Switching energy per bit of a capacitive modulator with M-level drive

1. Circuit, symbols, conventions

Device: germanium-silicon electro-absorption modulator, capacitance C = 15 fF, total voltage swing V = 2 V.

Electrical model: an ideal voltage source u(t), a series resistance R and a capacitance C form one loop. R contains the driver output resistance and the contact resistance. C is constant over the swing. Leakage current and photocurrent are set to zero, so the energy counted here is the heat that charging and discharging produce in R.

Notation:
• v(t): voltage on the capacitor.
• i(t) = C dv/dt: loop current, positive when it charges the capacitor.
• T: symbol period.
• τ = RC: time constant of the loop.
• M: number of levels, an integer with M ≥ 2.
• Δ = V/(M − 1): spacing between neighbouring levels.
• u_k = U₀ + kΔ, with k = 0, 1, ..., M − 1: the drive levels. U₀ is the bias of the lowest level.
• σ²: variance of the level voltage.
• E[...]: average over the data.

V is the distance from the lowest level to the highest, for every M. Raising M at fixed V therefore reduces Δ.

Data: each symbol takes one of the M levels with probability 1/M, independently of all other symbols. One symbol then carries log₂ M bits.

Drive: the source jumps from level to level at the symbol boundaries and is constant in between. Full settling means the limit T/τ → ∞, in which v reaches the source voltage before the next jump.

2. Result

Mean heat per symbol:

W_sym = C V² (M + 1) / [12 (M − 1)]

Mean heat per bit:

W_bit = C V² (M + 1) / [12 (M − 1) log₂ M]

Two levels: W_bit = C V²/4.
Four levels: W_bit = 5 C V²/72.

Neither R nor U₀ appears. For the modulator, C V² = 60 fJ, and the model gives:

M = 2: 15 fJ per symbol, 15 fJ per bit
M = 4: 8.33 fJ per symbol, 4.17 fJ per bit
M = 8: 6.43 fJ per symbol, 2.14 fJ per bit
M = 16: 5.67 fJ per symbol, 1.42 fJ per bit

Trend at fixed swing: (M + 1)/(M − 1) = 1 + 2/(M − 1) falls as M grows, and log₂ M rises. W_bit therefore falls with M. The heat per symbol tends to C V²/12 for M → ∞.

Trend at fixed spacing: put V = (M − 1)Δ into the result.

W_bit = C Δ² (M² − 1) / (12 log₂ M)

This is C Δ²/4 for two levels and 5 C Δ²/8 for four. Going from two levels to four multiplies the heat per bit by 5/18 at fixed swing and by 5/2 at fixed spacing. A comparison of formats must therefore state which of the two is held.

How does the heat per bit change with the number of levels when the swing is held, and how when the spacing is held? The plot shows W_bit at full settling, divided by its two-level value, for both cases with the same C; M is an integer, so the lines between integers only guide the eye. From the common point at M = 2 the two cases move apart: at M = 16 the ratio has fallen to 0.0944 at fixed swing and risen to 21.2 at fixed spacing.

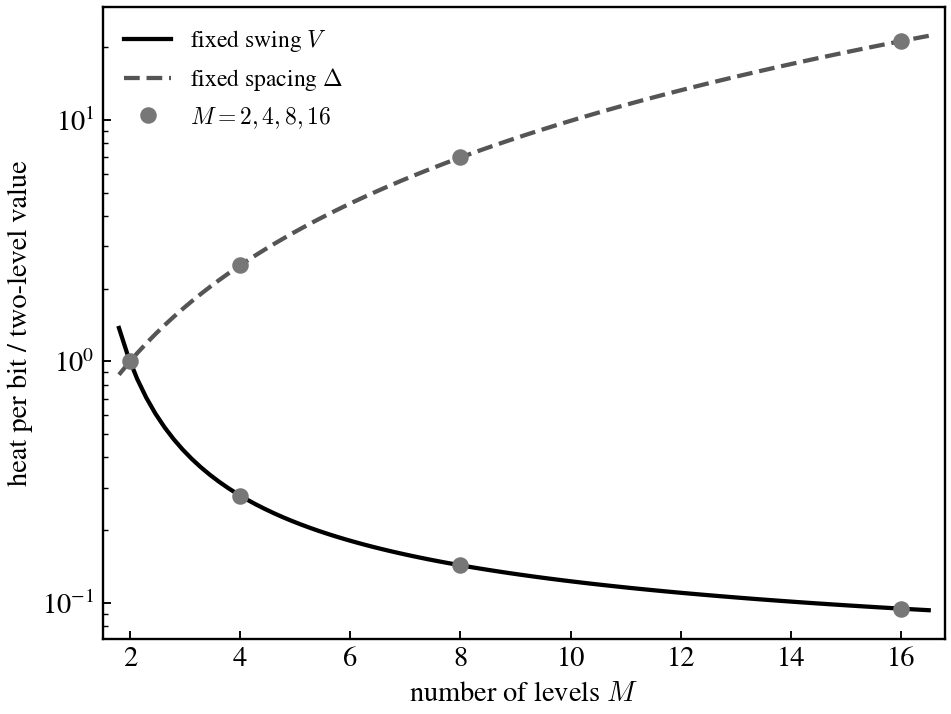

3. Route A: heat of one step, then a count of steps

Step A1. Heat of one step.

Let the source jump from a to b at t = 0. Full settling in the previous symbol gives v(0) = a. The loop equation for t > 0 is

R C dv/dt = b − v.

Its solution with v(0) = a is

v(t) = b − (b − a) e^(−t/τ).

The current is

i(t) = [(b − a)/R] e^(−t/τ).

The heat in R is the time integral of R i². Full settling allows the upper limit to go to infinity:

W(a→b) = [(b − a)²/R] ∫₀^∞ e^(−2t/τ) dt
= [(b − a)²/R] (τ/2)
= C (b − a)²/2.

R cancels: a larger resistance lowers the current and lengthens the transient, and the two effects compensate in the integral.

Check by energy balance. The charge C(b − a) passes through a source held at b, so the source does the work C b(b − a). The stored energy changes by C(b² − a²)/2. The difference is

C b(b − a) − C(b² − a²)/2 = C(b − a)²/2,

in agreement with the integral.

A downward step produces the same heat as the upward step of equal size, because the step enters squared. In a downward step with b > 0 the energy comes from the capacitor, and part of it returns to the source.

Step A2. Count of steps.

Two successive symbols form an ordered pair (j, k) of level indices. There are M² such pairs, each with probability 1/M². Let d = |k − j|.

• d = 0: M pairs, no heat.
• d from 1 to M − 1: the lower index can take M − d values, and the step can go up or down. This gives 2(M − d) pairs.

The mean squared index step is

E[d²] = (2/M²) Σ (M − d) d², with d running from 1 to M − 1.

The two power sums needed are

Σ d² = (M − 1) M (2M − 1)/6,
Σ d³ = (M − 1)² M²/4.

Insert them:

Σ (M − d) d² = M² (M − 1)(2M − 1)/6 − M² (M − 1)²/4
= M² (M − 1) [2(2M − 1) − 3(M − 1)]/12
= M² (M − 1)(M + 1)/12.

Hence

E[d²] = (M² − 1)/6.

Step A3. Heat per symbol and per bit.

A step of d levels has the size dΔ. With Δ = V/(M − 1),

W_sym = (C/2) Δ² E[d²]
= (C/2) [V²/(M − 1)²] (M − 1)(M + 1)/6
= C V² (M + 1)/[12 (M − 1)].

Division by log₂ M gives W_bit as stated in section 2.

Step A4. Four levels, counted by hand.

There are 16 ordered pairs. For the modulator:

d = 0: 4 pairs, no heat
d = 1: 6 pairs, 3.33 fJ each
d = 2: 4 pairs, 13.3 fJ each
d = 3: 2 pairs, 30 fJ each

The weighted mean is 8.33 fJ per symbol. Two bits per symbol turn this into 4.17 fJ per bit, the value that the formula gives for M = 4.

For two levels there are four ordered pairs. Two of them are full-swing steps with heat C V²/2, and two are repeats. The mean is C V²/4 per symbol, and a symbol is one bit.

4. Route B: spectrum of the data, then absorption in the loop

This route follows no individual step. It treats the drive as a random signal and asks how much power the resistor absorbs at each frequency.

Step B1. Variance of the levels.

Centre the level index: x = k − (M − 1)/2. Its moment generating function is a geometric sum:

G(s) = E[e^(sx)] = sinh(Ms/2) / [M sinh(s/2)].

The expansion sinh y = y + y³/6 + ... gives ln[(sinh y)/y] = y²/6 + terms of order y⁴. Apply it once with y = Ms/2 and once with y = s/2:

ln G(s) = M² s²/24 − s²/24 + terms of order s⁴.

The variance of x is twice the coefficient of s² in ln G, so it equals (M² − 1)/12. The level voltage has the variance

σ² = Δ² (M² − 1)/12 = V² (M + 1)/[12 (M − 1)].

Adding U₀ to every level leaves σ² unchanged.

Step B2. Spectrum of the drive.

Let the position of the symbol boundaries relative to t = 0 be uniformly distributed over one period. The drive is then a stationary random signal. Split it into its mean and its fluctuation. The mean is a constant voltage and drives no steady current through C, so the fluctuation produces all of the steady-state heat.

Take two instants separated by s. For |s| < T they lie in the same symbol with probability 1 − |s|/T. In that case the mean product of the two fluctuations is σ². In different symbols it is zero by independence. The autocovariance is

K(s) = σ² (1 − |s|/T) for |s| < T, and K(s) = 0 otherwise.

By the Wiener-Khinchin theorem the spectral density is the Fourier transform of K. The convention here is a two-sided density S(ω) with σ² = ∫ S(ω) dω/(2π), taken over all ω from −∞ to ∞. Since K is even,

S(ω) = 2σ² ∫₀^T (1 − s/T) cos(ωs) ds.

Integrate by parts. The boundary term (1 − s/T) sin(ωs)/ω vanishes at both ends. What remains is

S(ω) = [2σ²/(ωT)] ∫₀^T sin(ωs) ds
= 2σ² [1 − cos(ωT)]/(ω² T)
= 4σ² sin²(ωT/2)/(ω² T).

Step B3. Absorption in the resistor.

With time dependence e^(iωt), the loop admittance is

Y(ω) = iωC/(1 + iωτ).

A voltage spectrum S drives a current spectrum |Y|² S. The mean power in the resistor is therefore

P = ∫ R |Y(ω)|² S(ω) dω/(2π),

where

R |Y(ω)|² = R C² ω²/(1 + ω²τ²).

The factor ω² cancels the 1/ω² of the data spectrum:

P = (4σ² R C²/T) ∫ sin²(ωT/2)/(1 + ω²τ²) dω/(2π).

Step B4. The frequency integral.

Write sin²(ωT/2) = [1 − cos(ωT)]/2. Both parts follow from

J(T) = ∫ e^(iωT)/(1 + ω²τ²) dω/(2π), with T ≥ 0.

Close the contour in the upper half-plane. The enclosed pole is ω = i/τ, and the residue of the integrand without the factor 1/(2π) is e^(−T/τ)/(2iτ). Multiplication by 2πi/(2π) = i gives

J(T) = e^(−T/τ)/(2τ).

The imaginary part of the integrand is odd in ω and integrates to zero, so J(T) is also the integral with cos(ωT) in the numerator. Hence

∫ sin²(ωT/2)/(1 + ω²τ²) dω/(2π) = [J(0) − J(T)]/2 = (1 − e^(−T/τ))/(4τ).

Step B5. Heat per symbol and per bit.

Insert the integral and use τ = RC:

P = (4σ² R C²/T) (1 − e^(−T/τ))/(4RC)
= (C σ²/T) (1 − e^(−T/τ)).

The heat per symbol is

P T = C σ² (1 − e^(−T/τ)).

Full settling, T/τ → ∞, leaves

W_sym = C σ² = C V² (M + 1)/[12 (M − 1)].

Division by log₂ M gives W_bit again.

5. Both routes at finite settling

Route B yields a formula for every ratio T/τ. Route A can be extended to test it.

Let q = e^(−T/τ). Let w be the capacitor voltage at the start of a symbol and b the new source level. At the end of the symbol the capacitor voltage is

w′ = (1 − q) b + q w.

The level b is independent of w, which depends on earlier symbols. In the steady state w′ and w have equal variance:

Var(w) = (1 − q)² σ² + q² Var(w),

so

Var(w) = σ² (1 − q)²/(1 − q²) = σ² (1 − q)/(1 + q).

The means of b and w are equal in the steady state. Therefore

E[(b − w)²] = σ² + Var(w) = 2σ²/(1 + q).

The heat in one symbol starts from the voltage difference b − w and stops at time T:

W = (C/2)(b − w)² (1 − e^(−2T/τ)) = (C/2)(b − w)² (1 − q²).

Its mean is

(C/2) [2σ²/(1 + q)] (1 − q²) = C σ² (1 − q),

which is the expression of route B.

Both corrections in this calculation lower the heat. Cutting off the heat integral at T multiplies the heat by 1 − q². Incomplete charging in earlier symbols changes the mean squared starting difference from 2σ² to 2σ²/(1 + q). Their product is 1 − q.

Limit of a slow loop, T/τ → 0: 1 − q tends to T/τ, and the heat per symbol tends to C σ² T/τ = σ² T/R. The mean power is then σ²/R. In this limit the whole voltage fluctuation lies across the resistor.

Model numbers: take an assumed series resistance of 200 Ω and an assumed symbol period of 20 ps. Then τ = 3 ps and q = 0.00127. The four-level heat per bit is 4.161 fJ, compared with 4.167 fJ at full settling. The fractional reduction is q. The mean heating power in R is 0.416 mW for four levels and 0.749 mW for two levels at the same symbol period.

6. What each route assumes

Shared premises for the stated formula:
• constant C and no current path parallel to it;
• levels equally spaced in voltage, with total swing V;
• equiprobable levels and independent symbols;
• source jumps at the symbol boundaries and constant voltage between them;
• full settling.

Route A: resistance.

Route A uses full settling from its first line. It can do without a constant R. Write the heat of a step as the voltage across the resistor times the current:

∫ (b − v) i dt = C ∫ (b − v) dv, with v running from a to b,
= C (b − a)²/2.

No law for the resistor enters. The heat per step is the same for a resistance that depends on current or voltage, provided that v still settles from a to b.

Route A: statistics.

The heat depends on pairs of neighbouring symbols. Suppose neighbouring levels have the correlation coefficient r, with the variance σ² unchanged. Then E[(b − a)²] = 2σ²(1 − r), and the heat per symbol is C σ²(1 − r). Positive correlation lowers it and negative correlation raises it. Correlations between more distant symbols do not enter at full settling. Correlated symbols also carry less than log₂ M bits each, so the divisor changes as well.

Route A: capacitance.

The method extends to a capacitance C(v) with stored charge Q(v), where dQ/dv = C(v). An upward step from a to b and its reverse together produce the heat

∫ (b − v) C(v) dv from a to b, plus ∫ (a − v) C(v) dv from b to a,
= (b − a)[Q(b) − Q(a)].

Independent, identically distributed symbols make both directions equally probable. For two levels the mean heat per bit is therefore V δQ/4, where δQ is the charge difference between the levels. The formula C V²/4 survives with C read as δQ/V.

Route B: linearity.

Route B needs constant R and constant C from step B3 on, because it adds the absorbed power frequency by frequency through one admittance. A resistance or capacitance that varies with voltage would mix frequencies and invalidate that step.

Route B: statistics.

The spectrum requires zero correlation between different symbols at every distance, and a uniformly distributed boundary position. Of the level distribution it uses the variance. For unequal level probabilities the heat per symbol at full settling remains C σ², with σ² computed from those probabilities. The divisor then becomes the entropy per symbol in bits, −Σ p_k log₂ p_k, in place of log₂ M.

Route B: settling.

Full settling enters in the last step, as the limit q → 0. Before that limit the result holds for any positive T/τ under the linear model.

Common ground.

Route A averages the squared difference of two levels. Route B uses the variance of one level. For independent symbols with the same distribution,

E[(b − a)²] = E[b²] + E[a²] − 2 E[a] E[b] = 2σ².

The factor 2 cancels the 1/2 in the heat of a single step, and both routes arrive at C σ² per symbol.